# From boiling point to one-torr temperature: comments in the margin

The line under comment gives the temperature $T_1$ at which a liquid precursor has a vapour pressure of 1 torr, from its normal boiling point $T_b$:

$$T_1=\frac{T_b}{1+\dfrac{R\ln r}{S}},\qquad r=\frac{p_b}{p_1}.$$

Here $p_b$ is 1 atm and $p_1$ is 1 torr. The torr is defined through the atmosphere, which makes $r$ equal to 760. Temperatures are absolute. $S$ and $H$ are the molar entropy and enthalpy of vaporisation, vapour minus liquid, at $T_b$ and 1 atm.

Four premises hold throughout:

- The vapour is an ideal gas of the same molecules as the liquid.
- The molar volume of the liquid is set to zero beside that of the vapour.
- The enthalpy of vaporisation does not depend on temperature. Comment 7 lifts this premise.
- The source is one pure, undecomposed liquid from $T_1$ up to $T_b$.

Three abbreviations shorten the algebra: $\sigma=S/R$, $L=\ln r$ and $\theta=T_1/T_b$.

## Comment 1, at the symbol $S$: where did the enthalpy go?

**Problem 1.** A vapour-pressure law needs an enthalpy, yet the line contains an entropy. Show that $S$ and $T_b$ together fix $H$.

**Solution.** At $T_b$ and 1 atm the liquid and its vapour are in equilibrium, so their molar Gibbs energies are equal. The difference vanishes:

$$H-T_bS=0\quad\Longrightarrow\quad H=T_bS.$$

The enthalpy is therefore present in the line as the product $T_bS$. Two liquids with the same $S$ and different boiling points have enthalpies in the ratio of their boiling points. This proportionality is what will make $T_1/T_b$ a function of $S$ alone.

## Comment 2, at the word "constant": which entropy is constant?

**Problem 2.** The enthalpy of vaporisation is taken as constant. Decide which of these two entropies is then constant as well:

(a) the entropy of vaporisation into vapour held at 1 atm;

(b) the entropy of vaporisation into saturated vapour, whose pressure is the vapour pressure $p(T)$.

**Solution.** (a) Let $\Delta C$ be the molar heat capacity of the vapour minus that of the liquid, at constant pressure. At a fixed pressure of 1 atm,

$$\frac{d\,\Delta H}{dT}=\Delta C,\qquad \frac{d\,\Delta S}{dT}=\frac{\Delta C}{T}.$$

A constant enthalpy means $\Delta C=0$, and the second equation then makes the entropy constant too. It keeps the value $S$ that it has at $T_b$. Below $T_b$ the vapour at 1 atm is a hypothetical ideal gas, which serves as a reference state.

(b) The saturated vapour is in equilibrium with the liquid at every $T$. The argument of Problem 1 applies at each of these temperatures and gives

$$\Delta S_{\text{sat}}(T)=\frac{H}{T}.$$

The enthalpy carries no pressure label here. An ideal gas has an enthalpy that is independent of pressure, and so has a liquid of zero molar volume. With $H$ constant, $\Delta S_{\text{sat}}$ grows as the source is cooled.

So "constant enthalpy" and "constant entropy" are one premise, provided that the entropy refers to vapour at 1 atm. If entropy (b) were held constant together with $H$, the relation $T=H/\Delta S_{\text{sat}}$ would allow a single temperature and no vapour-pressure curve.

## Comment 3, at the sum in the denominator: what does $R\ln r$ add to?

**Problem 3.** Use the two entropies of Problem 2 to obtain $T_1$ without solving a differential equation.

**Solution.** An ideal gas that is expanded at constant temperature from $p_b$ to $p_1$ gains the molar entropy $R\ln(p_b/p_1)=R\ln r$. The entropy of the liquid does not change with pressure, because its molar volume is zero. At $T_1$ the saturated vapour has the pressure $p_1$, hence

$$\Delta S_{\text{sat}}(T_1)=S+R\ln r .$$

Part (b) of Problem 2 gives the same quantity as $H/T_1$. Equating the two and inserting $H=T_bS$,

$$T_1=\frac{H}{S+R\ln r}=\frac{T_bS}{S+R\ln r}=\frac{T_b}{1+R\ln r/S}.$$

The line now has a reading. Both temperatures are an enthalpy divided by an entropy gain:

| Vapour pressure | Entropy gain on evaporation | Temperature |
|---|---|---|
| 1 atm | $S$ | $T_b=H/S$ |
| 1 torr | $S+R\ln r$ | $T_1=H/(S+R\ln r)$ |

The enthalpy to be paid is the same in both rows. The dilute vapour offers more entropy, so equilibrium is reached at a lower temperature. The added term is 55.2 J/(mol K), whatever the liquid.

## Comment 4, at the logarithm: the same line from the slope

**Problem 4.** Derive the whole curve $p(T)$ from the equality of chemical potentials. Confirm the result of Problem 3, and show that there is one temperature, and no second, at which $p=p_1$.

**Solution.** Along the coexistence curve the chemical potentials of liquid (l) and vapour (g) stay equal, so their changes are equal:

$$-S_l\,dT+V_l\,dp=-S_g\,dT+V_g\,dp .$$

Here $S_l$, $S_g$, $V_l$ and $V_g$ are molar quantities at $T$ and $p(T)$. Collecting terms and using $S_g-S_l=H/T$,

$$\frac{dp}{dT}=\frac{H}{T\,(V_g-V_l)} .$$

With $V_l=0$ and $V_g=RT/p$ this becomes

$$\frac{d\ln p}{dT}=\frac{H}{RT^2}.$$

Let $x=T/T_b$. Since $H=T_bS$, the equation loses every property of the liquid except $\sigma$:

$$\frac{d\ln p}{dx}=\frac{\sigma}{x^2}.$$

Integration from the boiling point, where $x=1$ and $p=p_b$, gives

$$\ln\frac{p}{p_b}=-\sigma\left(\frac1x-1\right).$$

The left side at 1 torr is $-\ln r=-L$. The logarithm has a pressure ratio as its argument, so the number 760 enters through the choice of the boiling point as the lower limit. Both minus signs cancel:

$$L=\sigma\left(\frac1\theta-1\right)\quad\Longrightarrow\quad \theta=\frac{1}{1+L/\sigma}=\frac{\sigma}{\sigma+L}.$$

This is the result of Problem 3. The slope $\sigma/x^2$ is positive for every $x>0$, so $p$ rises strictly with temperature and passes the value $p_1$ once.

## Comment 5, at the ratio $T_1/T_b$: kelvin or degrees Celsius?

**Problem 5.** Take an assumed vaporisation entropy of 88 J/(mol K). Compute $\theta$. Then find the error made by multiplying a boiling point in degrees Celsius by $\theta$.

**Solution.** The abbreviation $\sigma$ has the value 10.58 and $L$ has the value 6.633. Therefore

$\theta=\sigma/(\sigma+L)=$ 0.615.

Now let $T_0$ be the offset of the Celsius scale, 273.15 K, and let $t_b=T_b-T_0$ and $t_1=T_1-T_0$ be the Celsius readings. Then

$$t_1=\theta\,(t_b+T_0)-T_0=\theta\,t_b-(1-\theta)\,T_0 .$$

The product $\theta t_b$ is too high by $(1-\theta)T_0$. For the entropy assumed here this is 105 K. The excess does not contain $T_b$, so it is the same for every liquid with this $S$.

## Comment 6, at the input values: how far does an error travel?

**Problem 6.** Find the relative change of $T_1$ caused by small relative changes of $S$ and of $T_b$. Then keep the source at the temperature $T_1$ that was computed, and find by how much its vapour pressure departs from 1 torr. Evaluate the effect of a true entropy of 100 J/(mol K), a second assumed value, on a source planned with 88 J/(mol K).

**Solution.** *Temperature.* From $\ln T_1=\ln T_b+\ln\sigma-\ln(\sigma+L)$,

$$\frac{\partial\ln T_1}{\partial\ln T_b}=1,\qquad \frac{\partial\ln T_1}{\partial\ln S}=1-\frac{\sigma}{\sigma+L}=1-\theta .$$

A relative error in the boiling point passes on in full. A relative error in the entropy is multiplied by $1-\theta$, which is 0.385 at the first entropy.

*Pressure.* At a fixed source temperature $T$ the curve of Problem 4 reads $\ln(p/p_b)=-\sigma(T_b/T-1)$. Differentiating first and then setting $T=T_1$, where $T_b/T_1=1+L/\sigma$,

$$\frac{\partial\ln p}{\partial\ln S}=-L,\qquad \frac{\partial\ln p}{\partial\ln T_b}=-(\sigma+L).$$

An error of one percent in $S$ thus changes the pressure by 6.6 percent to first order. An error of one percent in $T_b$ changes it by 17.2 percent.

*The finite change.* Let $S'$ be the true entropy and $S$ the planned one. At the planned $T_1$ the factor $T_b/T_1-1$ equals $RL/S$, so

$$\ln\frac{p}{p_b}=-\frac{S'}{S}\,L\quad\Longrightarrow\quad \frac{p}{p_1}=r^{\,1-S'/S}.$$

With the two assumed entropies the source delivers 0.405 torr instead of 1 torr. The one-torr temperature itself moves from 0.615 to 0.645 of $T_b$, a rise of 4.8 percent. A modest shift in temperature and a large factor in pressure are the same error, seen along the two axes of a steep curve.

## Comment 7, at the constant enthalpy: what does a heat-capacity difference do?

**Problem 7.** Let the liquid have a larger molar heat capacity than the vapour, by a constant amount $mR$ with $m>0$. Find the vapour-pressure curve, the direction in which the one-torr temperature moves, and an estimate of the shift.

**Solution.** The enthalpy of vaporisation now grows on cooling: $H(T)=T_bS+mR\,(T_b-T)$. In the variable $x=T/T_b$ the slope becomes

$$\frac{d\ln p}{dx}=\frac{\sigma+m(1-x)}{x^2}.$$

Integrating from $x=1$,

$$\ln\frac{p}{p_b}=-\sigma\left(\frac1x-1\right)-m\,g(x),\qquad g(x)=\ln x+\frac1x-1 .$$

*Direction.* The function $g$ vanishes at $x=1$, and its derivative $(x-1)/x^2$ is negative for $0<x<1$. Hence $g>0$ below the boiling point, and the vapour pressure lies below that of the constant-enthalpy curve. At the old temperature $x=\theta$ the first term equals $-L$, which leaves

$$p=p_1\,e^{-m\,g(\theta)}<p_1 .$$

The slope is positive for $0<x<1$, so the source must be warmed to regain 1 torr.

*Size.* The new one-torr temperature is $x_1T_b$, where $x_1$ is the zero of

$$F(x)=\sigma\left(\frac1x-1\right)+m\,g(x)-L .$$

At $x=\theta$ one has $F=m\,g(\theta)$ and $F'=-[\sigma+m(1-\theta)]/\theta^2$. One Newton step from $\theta$ gives

$$x_1\approx\theta+\frac{m\,\theta^2g(\theta)}{\sigma+m(1-\theta)} .$$

The second derivative, $F''=[2\sigma+m(2-x)]/x^3$, is positive for $0<x<1$. A convex, falling function lies above its tangent, so the Newton value is a lower bound for $x_1$.

## Comment 8, at the source: a tetraethoxysilane bottle

**Problem 8.** A tetraethoxysilane liquid source is to feed an ALD reactor at 1 torr. It is treated as a model liquid with an assumed boiling point of 440 K and the assumed entropy of 88 J/(mol K). Its heat capacity exceeds that of its vapour by an assumed 80 J/(mol K). The results belong to this model.

(a) Find the one-torr temperature at constant enthalpy.

(b) Find it with the heat-capacity difference, and the pressure that setting (a) would deliver.

(c) State the lowest permissible wall temperature of the delivery line, and the sensitivity of the pressure to the source temperature.

(d) A closed headspace of assumed volume 100 cm³ is filled at 1 torr and emptied into the reactor in one pulse. One face of a flat wafer of diameter 300 mm takes up an assumed 2 × 10¹⁴ molecules per cm² before its surface reaction stops. Compare supply and demand.

**Solution.** (a) The enthalpy of vaporisation is $H=T_bS$, or 38.7 kJ/mol. The line under comment gives

$T_1=\theta T_b=$ 270.5 K, which is -2.7 °C.

(b) The parameter $m$ is 9.62, and $g(\theta)$ is 0.140. The three levels of calculation compare as follows:

| Calculation | $T/T_b$ | Source temperature in K |
|---|---|---|
| constant enthalpy | 0.6147 | 270.5 |
| one Newton step | 0.6504 | 286.2 |
| numerical zero of $F$ | 0.6531 | 287.4 |

The source should be set to the last value, 14.2 °C. The correction amounts to 16.9 K. Left at the temperature of part (a), the model source would deliver $e^{-m g(\theta)}$ torr, that is 0.260 torr.

How far does the heat-capacity difference pull the vapour pressure away from the constant-enthalpy curve? Both curves are plotted for the model liquid, with the boiling point held at 440 K, the entropy $S$ at 88 J/(mol K) and the heat-capacity difference of the second curve at 80 J/(mol K). They meet at the boiling point and separate on cooling, so the corrected curve reaches 1 torr at a higher temperature and lies below 1 torr at setting (a).

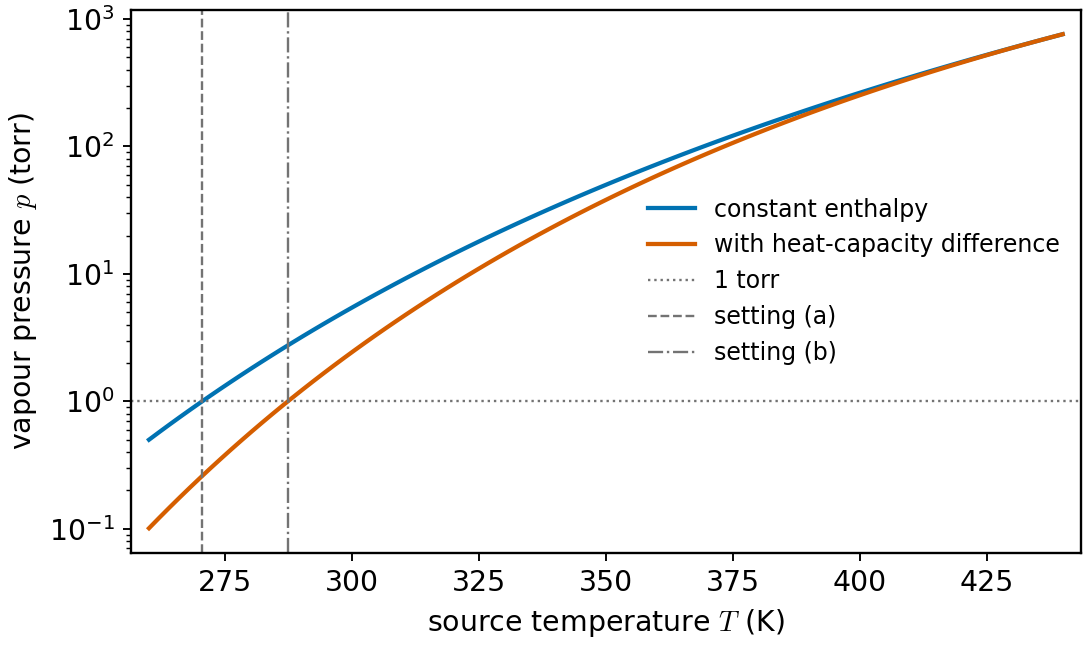

(c) Vapour at a partial pressure of 1 torr condenses on a wall whose saturation pressure is below 1 torr. Since the saturation pressure rises with temperature, this happens on every wall colder than 287.4 K. The line must therefore be nowhere colder than the source. The logarithmic slope at the set point is

$$\frac{d\ln p}{dT}=\frac{\sigma+m(1-x_1)}{x_1^2\,T_b},$$

which is 7.4 percent per kelvin.

(d) The ideal-gas law, with $k_B$ the Boltzmann constant and $V$ the headspace volume, gives the supply $N=p_1V/(k_BT)$ at $T=x_1T_b$. This is 3.36 × 10¹⁸ molecules. The demand is the uptake per area times the area of the face, 1.41 × 10¹⁷ molecules. One pulse carries 23.8 times the amount that the self-limiting reaction can consume on that face. At the uncorrected setting of part (a), the ideal-gas law with the lower pressure and temperature reduces this ratio to 6.56.